Contact area of a misaligned round via on a narrow line

A round via of radius R lands on a straight line of width w < 2R. If the via centre sits a distance d from the line's centre axis, the contact area is

A(d) = ∫ from a to b of 2√(R² − x²) dx,
a = clip(d − w/2), b = clip(d + w/2),
clip(x) = min(max(x, −R), R).

The clip holds each limit inside the via. This page shows what happens without it, for a tungsten via of diameter 20 nm on a ruthenium line of width 10 nm.

1. Geometry and conventions

The via bottom is taken as a flat circular disc. The line has a flat top and straight, parallel edges, and it extends past the via at both ends. Contact is counted on the top face of the line and nowhere else. Under these premises the area depends on R, w and d alone, and no property of tungsten or ruthenium enters.

The origin is the centre of the via. The x axis runs across the line and the y axis runs along it. The disc is the set x² + y² ≤ R², and the line covers the strip from x = d − w/2 to x = d + w/2. Mirror symmetry gives A(−d) = A(d), so d ≥ 0 is assumed below.

In the setting R = 10.0 nm. The overlay error studied here is d = 8 nm, measured across the line.

Two antiderivatives are needed:

G(x) = x√(R² − x²) + R² arcsin(x/R), for |x| ≤ R, with G′(x) = 2√(R² − x²)
H(x) = x√(x² − R²) − R² arcosh(x/R), for x ≥ R, with H′(x) = 2√(x² − R²)

Their values at the rim are G(R) = πR²/2 and H(R) = 0.

2. WRONG ATTEMPT: the area reached in this section is wrong

Step W1. At position x the disc has a chord parallel to the line. By Pythagoras its length is 2√(R² − x²).

Step W2. The line covers x from d − w/2 to d + w/2, so the contact area is

A = ∫ from d − w/2 to d + w/2 of 2√(R² − x²) dx.

Step W3. For d = 8 nm the limits are 3.0 nm and 13.0 nm. Between x = R and the upper limit the quantity under the root is negative. A length has to be real, so the chord is written as 2√|R² − x²|.

Step W4. The integral is split at x = R:

A = [G(R) − G(d − w/2)] + [H(d + w/2) − H(R)].

Step W5. The first bracket is 97.99 nm² and the second is 32.34 nm². Their sum is

A = 130.3 nm². (WRONG)

3. The symptom

The number from step W5 is smaller than the area of the centred via, 191.3 nm², so by itself it raises no alarm. The fault shows when the same recipe is followed to larger offsets.

Take d = R + w/2 = 15.0 nm. The near edge of the line is then at x = R and touches the disc in a single point, so the contact area must be zero. The recipe of section 2 gives H(R + w) = 214.7 nm². A via that has left the line would have more contact than a centred one.

The trend with d gives the fault away earlier. For R − w/2 < d < R + w/2 the derivative of the wrong area is

dA/dd = 2√((d + w/2)² − R²) − 2√(R² − (d − w/2)²).

It vanishes when (d + w/2)² + (d − w/2)² = 2R², which gives d = s with

s = √(R² − w²/4).

Since s² = (R − w/2)(R + w/2), this offset lies between the two ends of the interval. The derivative is negative below s and positive above it. In the setting s = 8.66 nm, and from there on the wrong area grows as the via slides off the line.

A true contact area cannot do that. With d ≥ 0, moving the line outward by a small step adds a strip along its far edge and removes one along its near edge. The far edge is farther from the via centre than the near edge, so the chord gained is never longer than the chord lost.

4. The faulty line

The faulty line is step W2. Its limits describe the line, while the contact is the part of the line that also lies under the via. The two descriptions agree as long as both line edges cross the disc, which for d ≥ 0 means

d + w/2 ≤ R, or d ≤ R − w/2.

In the setting this bound is 5.0 nm, and the offset of 8 nm exceeds it. The far line edge has left the circle, and the integral runs on over a stretch of width

δ = d + w/2 − R = 3.0 nm

where there is line but no via.

The modulus in step W3 hides the fault without being its cause. Once the limits are clipped, R² − x² ≥ 0 holds over the whole range and the modulus changes nothing. With unclipped limits it turns an imaginary chord into a real one and counts it as contact.

The same slip has a second disguise. Without the modulus, and with the root taken as +i√(x² − R²) beyond the rim, the integral is the complex number A + iE. Here A is the clipped area and E = H(d + w/2) is the contribution from outside the disc. Taking the absolute value of that number gives √(A² + E²) = 103.2 nm², which is again wrong. The real part is the clipped area, because the chord is real inside the disc and imaginary outside it.

5. The mended derivation

Step M1. A point belongs to the contact if it lies in the disc and in the strip. Its x coordinate must therefore satisfy both

−R ≤ x ≤ R and d − w/2 ≤ x ≤ d + w/2.

Step M2. If these two intervals overlap, they share the range from max(d − w/2, −R) to min(d + w/2, R). For each x in this range the whole chord 2√(R² − x²) is contact, because the strip is not limited in y.

Step M3. For d ≥ 0 and w < 2R the lower limit d − w/2 is greater than −R, so it needs no clipping at −R. Three cases remain.

Case I, 0 ≤ d ≤ R − w/2. Both line edges cross the disc:
A(d) = G(d + w/2) − G(d − w/2).

Case II, R − w/2 ≤ d ≤ R + w/2. The far edge is outside, so the upper limit is R:
A(d) = πR²/2 − G(d − w/2).

Case III, d ≥ R + w/2. The intervals share at most one point:
A(d) = 0.

The clip formula at the top of the page contains all three. In case III both limits are clipped to R and the integral has zero length.

Step M4. With u = d − w/2 and π/2 − arcsin(u/R) = arccos(u/R), case II becomes

A(d) = R² arccos(u/R) − u√(R² − u²).

For u ≥ 0 this is the area of a circular segment: a sector of half-angle arccos(u/R) minus the triangle between the via centre and the chord at x = u.

Step M5. For the offset of 8 nm, u = 3.0 nm and

A = 97.99 nm².

This is the first bracket of step W4. The second bracket should not have been there.

6. Two checks on the mended formula

Half-disc check. In the setting w = R. At d = R − w/2 the line then covers x from 0 to R, which is one half of the disc. The area must be πR²/2 = 157.1 nm². Cases I and II both give this value at their common boundary, since G(0) = 0.

Sum check. Fix a point of the disc with coordinate x₀ and let the line sweep across it. The point is covered while |x₀ − d| ≤ w/2, which is a range of offsets of length w. Adding up all points of the disc gives

∫ from −(R + w/2) to R + w/2 of A(d) dd = πR²w.

In the setting the right-hand side is 3142 nm³, and the three-case formula reproduces it. The unclipped recipe, integrated over the same offsets, gives 4802 nm³. 

7. Small offsets

In case I the derivative of the area is

A′(d) = 2√(R² − (d + w/2)²) − 2√(R² − (d − w/2)²).

It vanishes at d = 0, as symmetry requires. A second differentiation gives A″(0) = −2w/s, with the same s = √(R² − w²/4) as before. Here s is half the chord that a line edge cuts from the disc when the via is centred. To leading order the loss of area is therefore

A(0) − A(d) ≈ w d²/s.

The fourth derivative is A⁗(0) = −6R²w/s⁵, so the next order is

A(0) − A(d) ≈ (w d²/s) · [1 + R²d²/(4s⁴)].

For d = 2 nm in the setting, the leading term gives a loss of 4.619 nm² and the two-term form gives 4.701 nm². The difference of the case I areas is 4.705 nm².

This expansion starts from case I, where neither limit is clipped. It therefore cannot reveal the slip: the wrong recipe and the mended one have the same small-offset loss.

8. Size of the error in the setting

In case II the wrong area exceeds the right one by

E = H(d + w/2) = ∫ from R to d + w/2 of 2√(x² − R²) dx.

For the 20 nm via on the 10 nm line at an offset of 8 nm:

Right area: 97.99 nm²
Wrong area: 130.3 nm²
Error: +32.34 nm², or +33.0 percent of the right area

The loss relative to the centred via is 93.33 nm², whereas the wrong attempt reports 60.99 nm².

Over the range of offsets the two recipes compare as follows.

d (nm) | right area (nm²) | unclipped area (nm²)
0 | 191.3 | 191.3
5.00 | 157.1 | 157.1
8.00 | 97.99 | 130.3
8.66 | 85.54 | 129.5
15.00 | 0 | 214.7

The error sets in smoothly. Put x = R + t with t from 0 to δ. Then x² − R² = 2Rt + t², and for δ much smaller than R the leading term is

E ≈ (4/3)√(2R) δ^(3/2).

Both E and its slope vanish at δ = 0. The right and wrong curves therefore share value and slope at d = R − w/2, and a plot of the wrong area has no jump or corner there to mark the fault.

The unclipped area turns upward again after its minimum, while the right area falls to zero. Both are plotted against the offset d for a via diameter of 20 nm and a line width of 10 nm. They coincide up to the marked offset d = R − w/2 and part smoothly beyond it.

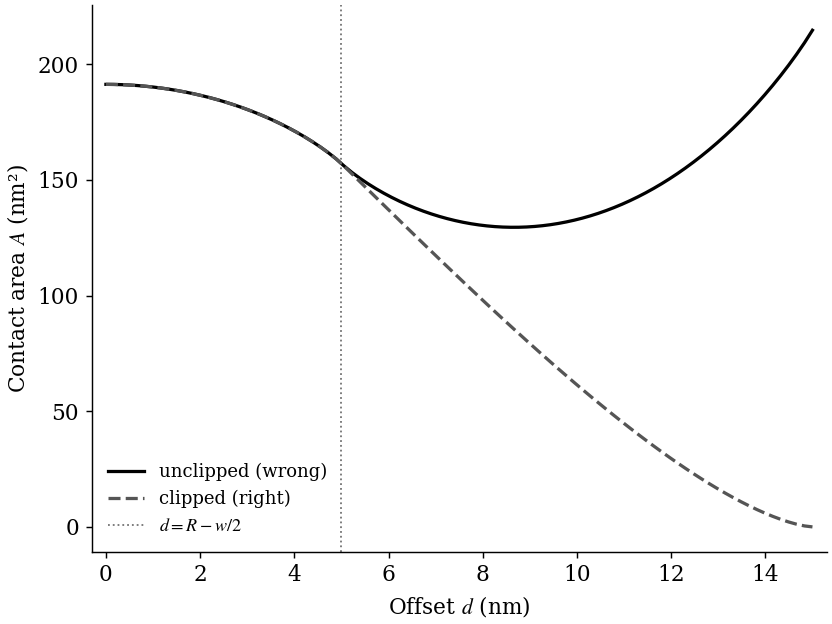

The area error carries over to the contact resistance. Assume that the interface has a uniform specific contact resistivity ρ and that the current density is uniform over the contact. The interface resistance is then ρ/A. The resistance from the right area is higher than the one from the wrong area by the factor 1 + E/A, which is an increase of 33.0 percent. The value of ρ cancels from this ratio.

9. Consequence for the overlay window

Suppose a design rule demands at least 60 percent of the centred contact area, which is 114.8 nm² here. The right area is still above this value at d = R − w/2, so the limit lies in case II. It follows from

R² arccos(u/R) − u√(R² − u²) = 114.8 nm², with d = u + w/2.

The root is d = 7.13 nm. The right area falls steadily with |d| until contact is lost, so the rule is met for |d| ≤ 7.13 nm and broken beyond.

The unclipped recipe gives a different verdict. Its area falls throughout case I and continues to fall up to d = s. It then rises through the rest of case II. Beyond d = R + w/2 both limits lie outside the disc, and the derivative 2√((d + w/2)² − R²) − 2√((d − w/2)² − R²) is positive, so the area keeps rising. Its lowest value is therefore the one at d = s. There both roots in the derivative of section 3 equal √(ws), and the area is

A = R² [arccos((s − w/2)/R) − arcosh((s + w/2)/R)] + w√(ws) = 129.5 nm².

This is 67.7 percent of the centred area and lies above the demanded 60 percent. The wrong recipe would pass every offset, including those at which via and line do not touch. Clipping the two limits restores the finite window of ±7.13 nm.